Pupil-to-image polarisation matrix

Statement

A lens takes a ray that runs parallel to the optical axis z in the pupil and sends it into the image medium along the unit vector s = (a, b, g), with a² + b² + g² = 1 and g > 0. If the electric field is carried by meridional rotation, a unit x-polarised pupil field becomes

m₁ = (1 − a²/(1+g), −ab/(1+g), −a),   (1)

and a unit y-polarised pupil field becomes

m₂ = (−ab/(1+g), 1 − b²/(1+g), −b).   (2)

Equation (2) follows from (1) by exchanging a with b and the first component with the second. The two vectors are the columns of the real 3 × 2 polarisation matrix M. A pupil field with Jones vector p = (p₁, p₂), normalised to |p₁|² + |p₂|² = 1, gives the image-side plane wave

E(r) = A M p exp(ik s·r),   (3)

where A is a scalar amplitude and k the wavenumber in the image medium. The columns are orthonormal and transverse to the ray, and they form a right-handed set with it:

m₁·m₁ = m₂·m₂ = 1,   m₁·m₂ = 0,   m₁·s = m₂·s = 0,   m₁ × m₂ = s.   (4)

Premises and conventions

The light is monochromatic, with vacuum wavelength λ and time factor exp(−iωt). The image medium is homogeneous, isotropic, non-magnetic and lossless, with refractive index n, so that k = 2πn/λ. The same right-handed axes, with unit vectors x̂, ŷ, ẑ, serve in the pupil and in the image space, and z points towards the image. The direction cosines are

a = sin θ cos φ,   b = sin θ sin φ,   g = cos θ,   with 0 ≤ θ < π/2.

The angle φ is the azimuth of the direction of propagation. A ray that converges on an axial focus with a > 0 therefore comes from the side x < 0. The numerical aperture NA is the value of n sin θ at the rim of the pupil.

The meridional plane of a ray contains ẑ and s. Meridional rotation means that the field component perpendicular to this plane keeps its direction, while the component in the plane turns with the ray through the angle θ. Both components are multiplied by the same complex factor A. The lens is thus taken to have neither diattenuation nor retardance, and A holds all scalar changes of amplitude and phase along the ray. The image intensity is defined as |E|².

Proof

Introduce the unit vectors

u = (cos φ, sin φ, 0),   v = (−sin φ, cos φ, 0).

The vector u lies in the meridional plane, v is normal to it, and u × v = ẑ. The rotation about v through θ leaves v unchanged and maps

ẑ → s = sin θ u + cos θ ẑ,   u → w = cos θ u − sin θ ẑ.

The pupil polarisations decompose as x̂ = cos φ u − sin φ v and ŷ = sin φ u + cos φ v. Replacing u by w gives

m₁ = cos φ w − sin φ v,   m₂ = sin φ w + cos φ v.   (5)

In Cartesian components the first of these is

m₁ = (1 − (1 − cos θ) cos²φ, −(1 − cos θ) sin φ cos φ, −sin θ cos φ).

Since 1 − cos θ = sin²θ/(1+g), the products (1 − cos θ) cos²φ and (1 − cos θ) sin φ cos φ equal a²/(1+g) and ab/(1+g). This proves (1), and the same substitution in m₂ proves (2). On the axis, where φ is undefined, the formulas reduce to m₁ = x̂ and m₂ = ŷ.

To prove (4), let t be the column (a, b), so that tᵀt = 1 − g², with ᵀ denoting the transpose, and let 1₂ be the 2 × 2 unit matrix. The bottom row of M is −tᵀ, and its upper two rows form the symmetric block

T = 1₂ − t tᵀ/(1+g).

This block obeys

T t = [1 − (1 − g)] t = g t,

T² = 1₂ − [2 − (1 − g)] t tᵀ/(1+g) = 1₂ − t tᵀ.   (6)

Hence Mᵀs = T t − g t = 0, which is transversality, and MᵀM = T² + t tᵀ = 1₂, which is orthonormality. Finally, (5) gives m₁ × m₂ = w × v = s.

The smallest model: two waves

By (4), a single wave has |E|² = |A|² everywhere, whatever its direction and polarisation. Two waves are the smallest number for which M shows in the intensity. Take two diametrically opposite pupil points, mutually coherent and x-polarised, with the same amplitude A. They give waves along

s₊ = sin θ u + cos θ ẑ,   s₋ = −sin θ u + cos θ ẑ.

The azimuth φ is left free, because the second component of (1) vanishes when the pair lies along x or y.

Both waves share one meridional plane, so the model can be solved by plane geometry, without the matrix. Each wave keeps the component −sin φ along v. Its remaining part lies in the plane of u and ẑ, has length |cos φ|, is perpendicular to its own ray, and tends continuously to cos φ u as θ → 0. These conditions fix the two polarisation vectors:

e± = cos φ (cos θ u ∓ sin θ ẑ) − sin φ v.   (7)

Let ξ = x cos φ + y sin φ be the coordinate along u, and put ψ = kξ sin θ. The phase factors of the two waves are exp(ikz cos θ ± iψ), and the total field is

E = 2 exp(ikz cos θ) A [(cos φ cos θ u − sin φ v) cos ψ − i cos φ sin θ sin ψ ẑ].   (8)

The components across the axis add in phase at ψ = 0. The axial components of e₊ and e₋ have opposite signs, so they cancel there and add at ψ = π/2.

The sign of the axial term agrees with Gauss's law. Apart from the factor in front of the square bracket in (8), the derivative of the u component with respect to ξ is −k cos φ cos θ sin θ sin ψ. The derivative of the axial component with respect to z is the same expression with a plus sign. Nothing varies along v, so ∇·E = 0.

Normalise the intensity to its mean value, I = |E|²/(2|A|²). Then (8) gives

I = 2(cos²φ cos²θ + sin²φ) cos²ψ + 2 cos²φ sin²θ sin²ψ = 1 + V cos 2ψ,

V = sin²φ + cos²φ cos 2θ.   (9)

The pattern is independent of z and consists of lines along v with period

Λ = π/(k sin θ) = λ/(2n sin θ).   (10)

The contrast, defined as the difference of the largest and smallest intensities divided by their sum, is |V|. A negative V means that the bright lines are displaced by half a period, to ψ = π/2. Equation (9) is a weighted mean of two cases: the field perpendicular to the meridional plane has V = 1, and the field in that plane has V = cos 2θ.

For the diagonal pair, φ = π/4, the Cartesian form of (7) is

e± = ((1 + cos θ)/2, −(1 − cos θ)/2, ∓sin θ/√2).   (11)

The same construction for y-polarised pupil points gives

f± = (−(1 − cos θ)/2, (1 + cos θ)/2, ∓sin θ/√2).   (12)

Each vector has squared length (1 + cos²θ)/2 + sin²θ/2 = 1. In the product e₊·f₊ the x and y components contribute −sin²θ/2 and the axial components contribute +sin²θ/2, so the two vectors are orthogonal.

Comparison with the general statement

The diagonal pair has a = b = sin θ/√2 for the wave along s₊. Then a²/(1+g) = b²/(1+g) = ab/(1+g) = (1 − cos θ)/2, and (1) and (2) turn into e₊ and f₊ of (11) and (12). Reversing the signs of a and b gives e₋ and f₋.

For any azimuth, reversing a and b leaves the block T unchanged and reverses the bottom row of M. Write Mᵢⱼ for the entry in row i and column j of the matrix for s₊. Adding two waves of the form (3) with p = (1, 0) gives

E = 2 exp(ikgz) A (M₁₁ cos ψ, M₂₁ cos ψ, −ia sin ψ),   ψ = k(ax + by),   (13)

which is (8) in Cartesian components. Each entry of m₁ thus appears as the amplitude of one standing wave. The first two entries give the field at ψ = 0, and the third gives the field at ψ = π/2. Averaged over a period, the shares of the three components in |E|² are the squares of the three entries.

The matrix also extends the model to any Jones vector p common to both pupil points. Let M₊ and M₋ be the matrices of the two waves. By (6) their overlap is

M₋ᵀM₊ = T² − t tᵀ = 1₂ − 2(t tᵀ).

This real symmetric matrix has eigenvalue cos 2θ for pupil polarisation along u and eigenvalue 1 for pupil polarisation along v. The interference term in I is p†M₋ᵀM₊p cos 2ψ, with † denoting the conjugate transpose, so

V = 1 − 2|a p₁ + b p₂|².   (14)

For p = (1, 0) this is 1 − 2 sin²θ cos²φ, equal to (9). For any p, V lies between the two eigenvalues. Circular polarisation, p = (1, ±i)/√2, gives V = 1 − a² − b² = cos²θ at every azimuth. Unpolarised light, taken as an incoherent equal mixture of x and y polarisation, gives the mean of 1 − 2a² and 1 − 2b², which is again cos²θ.

The second column of M determines the magnetic field of the x-polarised pair. Each plane wave has H = (n/Z₀) s × E, where Z₀ is the impedance of vacuum, and (4) implies s × m₁ = m₂. Therefore

H = 2(n/Z₀) A exp(ikgz) (M₁₂ cos ψ, M₂₂ cos ψ, −ib sin ψ).

The time-averaged energy flux along the axis, S, is the z component of ½ Re(E × H*). It contains the factor M₁₁M₂₂ − M₂₁M₁₂, which is the z component of m₁ × m₂ and equals g. Thus

S = (2n|A|²/Z₀) g cos²ψ.   (15)

The axial flux vanishes at ψ = π/2 for every azimuth. The intensity on those lines is I = 2a², and by (13) it belongs entirely to the axial field.

Numbers for a solid immersion lens

Take λ = 405 nm and NA = 1.5. The model lens is a hemisphere centred on the focus, with an assumed index n = 2.0. The recording medium is in contact with the flat face and is assumed to have the same index, so that this face neither reflects nor refracts. The results below belong to this model.

Each ray meets the spherical surface along its normal. Its direction is unchanged, and both field components receive the same transmission factor, which is absorbed in A. Meridional rotation by the objective in front of the hemisphere therefore carries over to the waves inside it.

Place the two pupil points at the rim. Then sin θ = NA/n = 0.750, θ = 48.6° and g = 0.6614. The period (10) is Λ = 135 nm.

For the diagonal pair a = b = 0.5303. The plane-geometry solution (11) gives

e₊ = (0.8307, -0.1693, -0.5303),

and the general formula (1) gives the same vector,

m₁ = (0.8307, -0.1693, -0.5303).

The vector m₂ has the first two entries exchanged. In m₁·m₂ the x and y components contribute -0.281 and the axial components contribute 0.281, so the sum is zero.

The shares of the x, y and z components in the mean intensity are 0.690, 0.029 and 0.281. At ψ = 0 the field is linearly polarised in the xy plane. It is turned from x̂ towards −ŷ by the angle arctan[(1 − g)/(1 + g)] = 11.5°. The normalised intensity is 1.4375 there and 0.5625 at ψ = π/2.

Turning the pair about the axis, with the pupil polarisation held along x, gives the following values from (7) and (9).

φ = 0:   e₊ = (0.6614, 0, -0.7500),   V = -0.1250
φ = π/6:   e₊ = (0.7461, -0.1466, -0.6495),   V = 0.1562
φ = π/4:   e₊ = (0.8307, -0.1693, -0.5303),   V = 0.4375
φ = π/3:   e₊ = (0.9154, -0.1466, -0.3750),   V = 0.7188
φ = π/2:   e₊ = (1, 0, 0),   V = 1

At φ = 0 the axial component of e₊ is larger in magnitude than the x component, and the bright and dark lines are interchanged. By (9) this reversal occurs when sin²θ > 1/2, which at the given aperture means n < NA·√2 = 2.12. The modulation vanishes at the azimuth where cos²φ = 1/(2 sin²θ), here φ = 19.5°. At that azimuth e₊ and e₋ are orthogonal, and the two coherent waves give a uniform intensity.

How large must the aperture be for the lines to reverse? The plot shows V from (9) against sin θ = NA/n for x-polarised light at four azimuths of the pair, with the model lens marked at sin θ = 0.750. The curve for φ = 0 is the first to cross zero, at sin θ = 0.707, and that for φ = π/6 follows at 0.816, beyond the aperture of this lens, while for φ = π/4 and π/3 the contrast falls but never reverses.

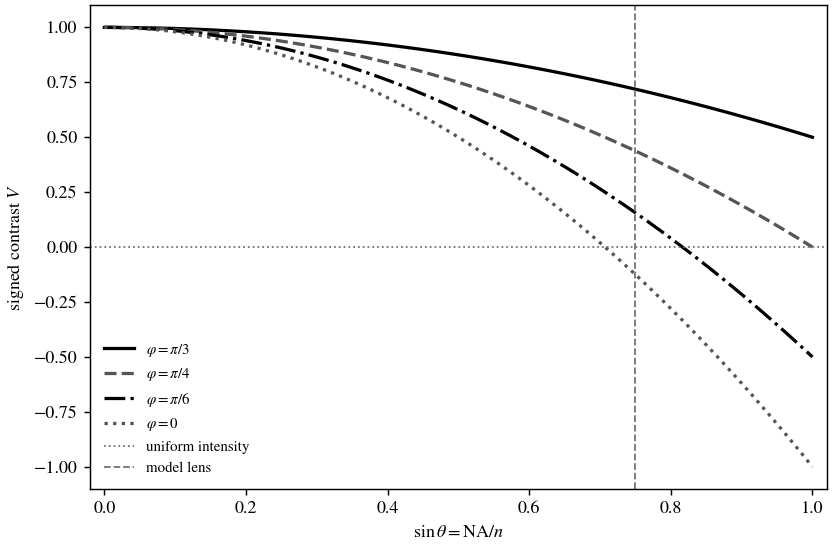

Circular or unpolarised pupil light gives V = 0.4375 for every orientation of the lines. Pupil polarisation along v, parallel to the lines, makes a p₁ + b p₂ vanish, and by (14) it gives V = 1 at the period of 135 nm for every orientation.